In-plane distortion of a wafer held flat: the one-sixth law

1. Statement

A uniform thin film on one face of a wafer gives the free wafer a small curvature κ. When the wafer is held flat without friction, each of its points is displaced radially, relative to the unstressed wafer, by

u(r) = −hκr/6,

where h is the wafer thickness and r the distance from the wafer axis. The curvature κ is positive when the film side is concave, as it is for a tensile film, and u is positive outward. A tensile film therefore leaves an inward displacement and a compressive film an outward one. The derivation uses a balance of forces and moments in the free wafer and a balance of forces in the flat wafer. Two further sections derive the leading correction for finite film thickness and, for an isotropic wafer restricted to a parabolic free shape, an estimate of the correction for finite bow.

2. Premises and conventions

Geometry. The wafer is a disc of radius R and uniform thickness h. The coordinate z is measured from its midplane towards the film, so that the film lies on the face z = +h/2. The deflection w of the midplane is positive towards +z. Displacements are measured from the unstressed, flat wafer without film, and the wafer centre and the in-plane orientation are held fixed.

Wafer. The material is homogeneous and linear elastic. It is either isotropic or a cubic crystal with a (001) surface. The wafer is a thin plate: normals to the midplane stay straight and normal to it, and the stress σ_z is set to zero in the elastic law. Edge conditions are imposed on the force and the moment per unit length of edge, so u(R) below is the plate-theory value at the rim. Gravity is left out.

Film. The film has uniform thickness t and carries the same stress σ_f in all in-plane directions, positive in tension. Its force per unit length is

F = σ_f t.

In Sections 3 to 6 the film is thin in this sense: terms of relative order t/h are dropped. The force F then acts at z = +h/2 and has the same value in the free and in the flat state.

Small curvature. In Sections 3 to 6 strains are linear in the displacements, so squares of the slope dw/dr are dropped.

Flattening. The constraint imposes w = 0 on the whole disc and zero slope at the rim. It acts on the wafer through normal forces alone. These may point in either direction, and they include pairs of opposite normal forces at the rim, which supply a couple.

3. Strain and stress in the wafer

Consider a midplane that is stretched equally in all in-plane directions by a strain ε₀ and bent to the shape

w = κr²/2.

Since normals stay normal, a point at height z has the radial displacement

u(r, z) = ε₀r − z dw/dr = (ε₀ − κz) r.

The radial strain is ∂u/∂r and the hoop strain is u/r. Both equal

ε(z) = ε₀ − κz.   (1)

For positive κ the film side is shortened relative to the midplane, in agreement with the sign convention.

The stress that belongs to an equal biaxial strain ε follows from the elastic law. For a cubic crystal with axes along x, y and z,

σ_z = 2C₁₂ε + C₁₁ε_z = 0,

which gives ε_z = −2C₁₂ε/C₁₁. The in-plane stress is then

σ = (C₁₁ + C₁₂)ε + C₁₂ε_z = Mε,

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (2)

An equal biaxial strain has the same components in every pair of perpendicular in-plane axes, and so has the stress. The single biaxial modulus M therefore describes all in-plane directions of the (001) wafer under this strain. For an isotropic wafer with Young's modulus Y and Poisson's ratio ν, the in-plane law ε = (σ − νσ)/Y gives M = Y/(1 − ν).

4. The free wafer

No external force acts on the free wafer. The total force and the total moment per unit length, film included, must vanish at the rim. The fields of equation (1) make both of them uniform, so they vanish everywhere if they vanish at the rim, and interior equilibrium is then satisfied as well.

The force balance is

∫ M(ε₀ − κz) dz + F = 0, with z from −h/2 to h/2.

The term linear in z integrates to zero, and what remains is Mhε₀ + F = 0. Hence

ε₀ = −F/(Mh).   (3)

The moment balance about the midplane is

∫ M(ε₀ − κz) z dz + Fh/2 = 0.

Here the ε₀ term integrates to zero. With ∫ z² dz = h³/12 the balance becomes −Mκh³/12 + Fh/2 = 0, so that

κ = 6F/(Mh²).   (4)

This is Stoney's relation. The elastic energy of the plate is a positive definite quadratic form in the strains and curvatures. The solution of the linear problem is therefore unique up to a rigid motion, and the state found here is the state of the free wafer.

Equations (3) and (4) combine to

ε₀ = −hκ/6.   (5)

The force F and the modulus M have both dropped out. Equation (5) also locates the plane of zero strain in the bent wafer. Setting ε₀ − κz = 0 gives z = −h/6, so this plane lies one sixth of the thickness below the midplane, on the side away from the film.

5. The wafer held flat

In the flat state w = 0 and hence κ = 0 in equation (1). The strain then has one value ε_flat through the whole thickness.

The constraint forces are normal to the wafer. Because the wafer is flat and there is no friction, they have no in-plane component. The in-plane force per unit length must therefore vanish at the rim, as it did in the free wafer:

Mhε_flat + F = 0,

ε_flat = −F/(Mh).   (6)

The resulting total in-plane force is zero everywhere, so the interior is in equilibrium too. Uniqueness up to a rigid in-plane motion follows again from the positive definite energy, and the fixed centre and orientation remove that motion.

The moments show what the constraint has to supply. A uniform strain gives the wafer no bending moment about its midplane, while the film contributes Fh/2 per unit length. This moment is uniform. The transverse load that a plate needs for equilibrium is formed from second derivatives of the moments, and these are zero in the interior. The constraint consequently exerts no distributed pressure there. It acts at the rim, through a couple of magnitude |F|h/2 per unit length made of opposite normal forces. Such a couple leaves the in-plane balance (6) unchanged.

6. The one-sixth law

Equation (4) is solved for the film force, F = Mh²κ/6, where κ is the curvature of the free wafer. Insertion into equation (6) gives

ε_flat = −hκ/6.

The hoop strain is u/r, and therefore

u(r) = −hκr/6.   (7)

This is the stated law. With k = |κ| the magnitude is hkr/6. For a tensile film F and κ are positive and u is negative, that is, inward.

Three consequences follow directly.

First, the in-plane displacement is a pure change of scale. As a vector it is −(hκ/6) times the in-plane position vector from the wafer axis. The distance L between any two points at the same height z changes by −hκL/6, whatever the in-plane direction of the line between them. A single magnification factor 1 − hκ/6 describes all these distances.

Second, the reference state matters. Equation (1) with ε₀ = −hκ/6 gives the following strains relative to the unstressed wafer:

Plane | Free wafer | Wafer held flat
Film-side face, z = +h/2 | −2hκ/3 | −hκ/6
Midplane, z = 0 | −hκ/6 | −hκ/6
Opposite face, z = −h/2 | +hκ/3 | −hκ/6

Flattening removes the bending part −κz and leaves the midplane strain as it was. Relative to the free, bent wafer, flattening displaces the film-side face by +hκr/2 and the opposite face by −hκr/2. The factor one sixth belongs to the comparison with the unstressed wafer.

Third, changes add up. Both F and u are linear in κ. If a further uniform thin film on the same face changes the free curvature by Δκ, the flat wafer is displaced by a further −hΔκ r/6.

7. Correction for finite film thickness

The thin-film premise is now relaxed, while strains stay linear. Let the film have the biaxial modulus M_f and a misfit strain e. This means that the film strain, counted from the film's own stress-free state, is e when the wafer is unstrained. A positive e puts the film in tension. Define

δ = t/h and m = M_f/M.

In the flat state the common strain ε_flat satisfies Mhε_flat + M_f t(ε_flat + e) = 0, so

ε_flat = −mδe/(1 + mδ).   (8)

In the free state the strain ε₀ − κz continues into the film, which occupies h/2 < z < h/2 + t. The integrals of z and z² over the film are t(h + t)/2 and t(3h² + 6ht + 4t²)/12. With K = hκ, the force balance divided by Mh is

ε₀ + mδ[ε₀ + e − K(1 + δ)/2] = 0,

and the moment balance divided by Mh² is

−K/12 + mδ[(ε₀ + e)(1 + δ)/2 − K(3 + 6δ + 4δ²)/12] = 0.

The force balance gives

ε₀ + e = [e + mδK(1 + δ)/2]/(1 + mδ).

This is inserted into the moment balance, which is then multiplied by 12(1 + mδ). Collecting the terms in K gives

K[(1 + mδ)(1 + mδ(3 + 6δ + 4δ²)) − 3m²δ²(1 + δ)²] = 6mδ(1 + δ)e.

In the square bracket the terms in m² reduce to m²δ⁴, and the equation becomes

K(1 + 4mδ + 6mδ² + 4mδ³ + m²δ⁴) = 6mδ(1 + δ)e.   (9)

Division of equation (8) by K from equation (9) eliminates the misfit strain:

−ε_flat/(hκ) = (1 + 4mδ + 6mδ² + 4mδ³ + m²δ⁴)/[6(1 + δ)(1 + mδ)].   (10)

For δ → 0 the right-hand side tends to 1/6, which confirms equation (7) by a route that treats the film as an elastic layer. To first order in δ, the numerator contributes 4mδ and the denominator contributes −δ − mδ, so

−ε_flat/(hκ) = (1/6)[1 + (3m − 1)δ].   (11)

The relative correction to the one-sixth law is (3m − 1)t/h to this order.

The plot below compares the full ratio (10) with its first-order form (11) as functions of δ, for two assumed values of the modulus ratio, m = 0.5 and m = 2. All curves start at the one-sixth law and rise with film thickness, more steeply for the stiffer film. The first-order form lies above the full ratio for m = 2 and below it for m = 0.5.

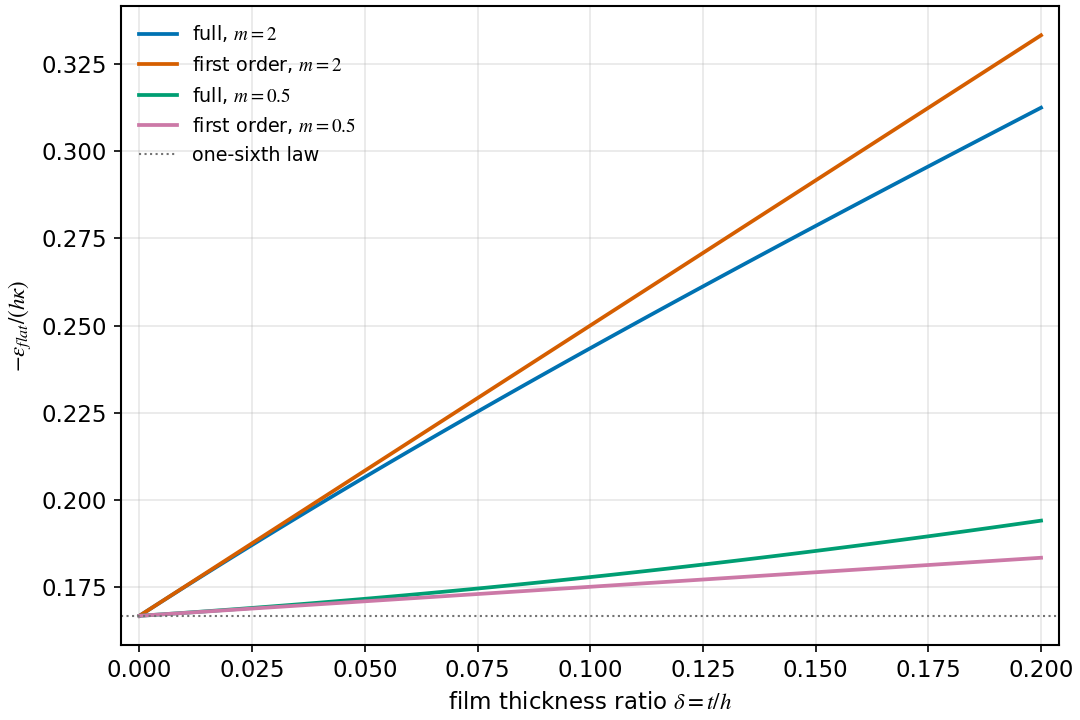

8. Correction for finite bow

The film is again thin, and the square of the slope is now kept in the radial strain. For this section the wafer is isotropic, and the free shape is restricted to w = κr²/2 with κ to be found by minimising the energy. The bow is the height difference between centre and rim,

B = |κ|R²/2.   (12)

The midplane strains are

ε_r = du/dr + (dw/dr)²/2 and ε_θ = u/r.

Elimination of u gives the compatibility condition

ε_r − d(rε_θ)/dr = κ²r²/2.   (13)

Split the midplane strain into the uniform part −F/(Mh) and a remainder. The uniform part satisfies the condition with zero on the right, so the remainder satisfies equation (13). The wafer stress of the uniform part is −F/h. It balances the film force, and the total in-plane force is thus h times the stress of the remainder. That stress must satisfy radial equilibrium, d(rσ_r)/dr = σ_θ, and σ_r = 0 at r = R. With b = κ²R²/16 and s = r²/R², the solution is

σ_r = Yb(1 − s) and σ_θ = Yb(1 − 3s).   (14)

Differentiation of rσ_r confirms equilibrium. For compatibility, insert Yε_r = σ_r − νσ_θ and Yε_θ = σ_θ − νσ_r into equation (13). The terms in ν cancel by equilibrium, and the rest is b(1 − s) − b(1 − 9s) = 8bs = κ²r²/2, as required.

The energy per unit area, averaged over the disc, has three parts that depend on κ.

Bending: the strain −κz in two directions stores Mκ²z² per unit volume, which integrates over the thickness to Mh³κ²/12.

Film: the film force works on the bending strain −κh/2 of its face in two directions, which gives −Fhκ.

Stretching: the terms linear in the remaining midplane strain cancel, because the film force and the uniform wafer stress are in balance. What is left is the elastic energy of the stresses (14),

(h/2Y)(σ_r² + σ_θ² − 2νσ_rσ_θ).

The disc average is an integral over s from 0 to 1. It needs ∫(1 − s)² ds = 1/3, ∫(1 − 3s)² ds = 1 and ∫(1 − s)(1 − 3s) ds = 0. The result is (2/3)Yhb².

With db/dκ = κR²/8, the derivative of the total energy with respect to κ vanishes when

Mh³κ/6 − Fh + YhκR²b/6 = 0.

Solving for F and using Y/M = 1 − ν and R²b = κ²R⁴/16 = B²/4 gives

F = (Mh²κ/6)[1 + (1 − ν)B²/(4h²)].   (15)

The flat state has w = 0, so equation (6) holds unchanged. Insertion of equation (15) yields

u(r) = −(hκr/6)[1 + (1 − ν)B²/(4h²)].   (16)

Within this one-parameter shape, the one-sixth law is the limit B/h → 0, and the relative correction is of second order in B/h.

9. Numerical illustration

Take a (001) silicon wafer of diameter 200 mm and thickness 725 μm, with a bow of 50 μm caused by an oxide film on one face. The oxide is assumed to be compressive, so F and κ are negative and the film side is convex.

Step 1, curvature. With R = 100 mm, equation (12) gives

κ = −2B/R² = −0.0100 m⁻¹,

which is a radius of curvature of 100 m.

Step 2, displacement. The strain of the flat wafer is −hκ/6 = 1.21 × 10⁻⁶. At the rim, equation (7) gives

u(R) = −hκR/6 = +121 nm.

The rim moves outward by this amount, and the diameter of the flat wafer exceeds that of the unstressed wafer by 242 nm. Neither the elastic constants nor the oxide thickness enters this result.

Step 3, film force. The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give M = 180 GPa from equation (2). Equation (4) then yields

F = Mh²κ/6 = −158 N/m.

For an assumed oxide thickness of 0.5 μm the model film stress is σ_f = F/t = −316 MPa. As a check, −FR/(Mh) from equation (6) returns the rim displacement of Step 2.

Step 4, corrections. With an assumed modulus ratio m = 0.5, equation (11) gives a relative correction of 3.4 × 10⁻⁴ for finite film thickness, or 0.042 nm at the rim. For an isotropic comparison plate restricted to the parabolic free shape of Section 8, with the same dimensions and bow and an assumed Poisson's ratio of 0.25, equation (16) gives a relative correction of 8.9 × 10⁻⁴ for finite bow, or 0.11 nm at the rim. In this model each of the two corrections is below one part in a thousand, and the rim displacement is 121 nm outward.